# Double-dot capacitance: comments on what one change does

**The question.** A Si/SiGe double dot at 50 mK holds one electron. The model keeps one orbital state per dot, in one valley, with an assumed minimum gap $\Delta$ = 0.01 meV and an assumed lever-arm difference $\alpha$ = 0.1. A gate probes the dot at the centre, $V=0$, and on the flank, $V$ = 0.2 mV. One condition at a time is changed:

1. the temperature is doubled to 100 mK;
2. the gap is doubled;
3. the lever-arm difference is doubled;
4. the probe is made too fast for the populations to relax.

Does the capacitance rise or fall at each point, and by what factor?

**On "detuning".** Let $q>0$ be the elementary charge, and measure $V$ from the anticrossing. A positive $V$ lowers the right dot relative to the left by $\varepsilon=q\alpha V$. In the basis (right, left),

$$H=\tfrac12\begin{pmatrix}-\varepsilon&\Delta\\ \Delta&\varepsilon\end{pmatrix},\qquad E_\pm=\pm\tfrac12W,\qquad W=\sqrt{\varepsilon^2+\Delta^2}.$$

The level spacing is $W$, so $\Delta$ is the full gap at $\varepsilon=0$, not half of it.

**On "the charge".** The relevant charge is the one that the dot electron induces on the gate, counted from its value at $V=0$. At fixed $V$ and $T$ it follows from the free energy $F=-kT\ln[2\cosh(W/2kT)]$:

$$Q=-\frac{\partial F}{\partial V}=\frac{q\alpha}{2}\,\frac{\varepsilon}{W}\,\tanh\frac{W}{2kT}.$$

Here $\varepsilon/W$ is the polarisation of the ground state. The excited state has the opposite polarisation, and the hyperbolic tangent is the population difference between the two.

**On "two capacitances".** The small-signal capacitance $C=\partial Q/\partial V$ adds to the geometric one. The product rule splits it:

$$C=(q\alpha)^2\left[\frac{\Delta^2}{2W^3}\tanh\frac{W}{2kT}+\frac{\varepsilon^2}{4kT\,W^2\cosh^2(W/2kT)}\right].$$

The first term differentiates the polarisation at fixed populations: this is the quantum capacitance. The second differentiates the populations at fixed polarisation: this is the tunnelling capacitance. As $T\to0$ the second vanishes, and the first peaks at $\varepsilon=0$ with the value $(q\alpha)^2/(2\Delta)$.

**On the missing spin.** If tunnelling conserves the spin and is independent of it, and the spin Hamiltonian is the same in both dots and independent of $V$, the partition function is a product of a spin factor and $2\cosh(W/2kT)$. The spin factor adds to $F$ a term without $V$, so $C$ is unchanged.

**On the area under the curve.** For $\Delta>0$, $Q$ runs from $-q\alpha/2$ to $+q\alpha/2$ as $V$ runs from $-\infty$ to $\infty$. Hence

$$\int_{-\infty}^{\infty}C\,dV=q\alpha,$$

whatever $T$ and $\Delta$ are. If warming or a wider gap lowers the centre, the curve must rise elsewhere.

## Predictions before numbers

**Change 1: warmer.** With $x=W/2kT$ the result reads

$$C=\frac{(q\alpha)^2}{2W}\left[\frac{\Delta^2}{W^2}\tanh x+\frac{\varepsilon^2}{W^2}\,\frac{x}{\cosh^2x}\right].$$

The derivative of the bracket with respect to $x$ is

$$\frac{1}{\cosh^2x}\left[1-\frac{2\varepsilon^2}{W^2}\,x\tanh x\right].$$

Warming lowers $x$. Therefore $C$ rises with $T$ where $2(\varepsilon^2/W^2)\,x\tanh x>1$, and falls where this quantity is below 1. At the centre it is zero, so $C$ falls. On the flank it is 4.11 at 50 mK and 1.79 at 100 mK. Since $x\tanh x$ grows with $x$, it stays above 1 between these temperatures, so $C$ rises.

**Change 2: wider gap.** At the centre, doubling $\Delta$ multiplies $C$ by

$$\frac{\tanh(2y)}{2\tanh y}=\frac{1}{1+\tanh^2y},\qquad y=\frac{\Delta}{2kT},$$

with the original $\Delta$ in $y$. The capacitance falls, but by less than the factor of two found at $T=0$, because the population difference grows.

On the flank the two terms disagree. The factor $\Delta^2/W^3$ grows with $\Delta$ as long as $\Delta^2<2\varepsilon^2$, which holds before and after the change, and $\tanh x$ grows too. The tunnelling term falls because $W$ grows. The quantum term gains 7.04 × 10⁻¹⁸ F, more than the whole original tunnelling term of 1.64 × 10⁻¹⁸ F. The sum therefore rises.

**Change 3: stronger lever arm.** At the centre $\varepsilon$ stays zero and $C\propto\alpha^2$, so $C$ is multiplied by 4. On the flank, at fixed $V$, the dot also moves further from the anticrossing. For the quantum term without its hyperbolic tangent,

$$\frac{d\ln(\alpha^2\Delta^2/2W^3)}{d\ln\alpha}=2-\frac{3\varepsilon^2}{W^2},$$

which is negative for $\varepsilon^2>2\Delta^2$. This holds from the start. The doubling multiplies this part by 0.638, and the hyperbolic tangent can raise it by a factor of at most 1.011. The quantum term falls.

For the tunnelling term the logarithmic derivative is

$$4-\frac{2\varepsilon^2}{W^2}(1+x\tanh x).$$

It starts at −1.71 and decreases as $\varepsilon$ grows, so this term falls as well. The same change that raises the centre lowers the flank.

**Change 4: populations frozen.** Let the probe be slow enough for the electron to follow each eigenstate, but too fast for transfer between eigenstates. The populations then keep their thermal values at the mean voltage. The tunnelling term drops out and the quantum term stays. At the centre nothing changes, since the lost term is zero there. On the flank $C$ falls.

## The calculation

Before any change, $kT$ = 0.00431 meV. On the flank $\varepsilon$ = 0.0200 meV and $W$ = 0.0224 meV. The model's capacitances are 6.58 × 10⁻¹⁷ F at the centre and 8.73 × 10⁻¹⁸ F on the flank. Each entry below is the new capacitance divided by the original one at the same $V$, with all other conditions held.

| Change | Centre | Flank |
|---|---:|---:|
| Temperature doubled | 0.637 | 1.81 |
| Gap doubled | 0.597 | 1.65 |
| Lever-arm difference doubled | 4 | 0.535 |
| Populations frozen | 1 | 0.812 |

**On reading the table.** Each of the first three changes moves the centre and the flank in opposite directions. A lower centre therefore does not identify its cause: warming and a wider gap both lower it and both raise this flank. Freezing the populations has a different signature, an unchanged centre with a lower flank.

The curves for the doubled temperature and the doubled gap both start below the original one at the centre and lie above it at the flank probe. Plotted is $C$ against $V$ on a logarithmic scale, for the original conditions ($T$ = 50 mK, $\Delta$ = 0.01 meV, $\alpha$ = 0.1) and for each change with the other conditions held. Doubling the lever-arm difference gives the highest centre but a curve that crosses below the original before the flank probe, while freezing the populations leaves the centre in place and lowers the flank.

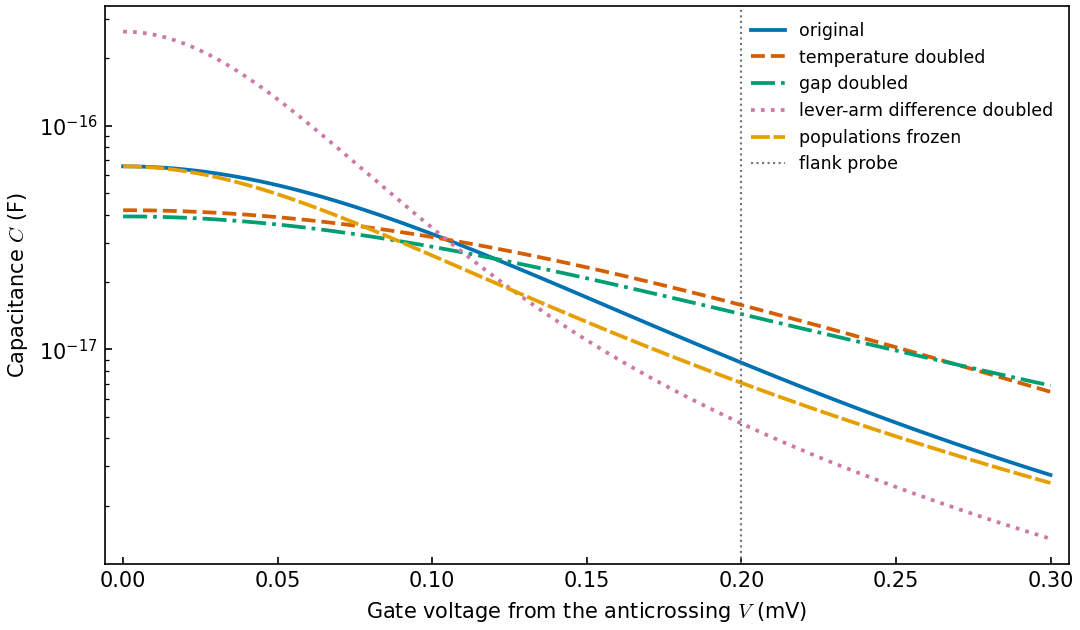

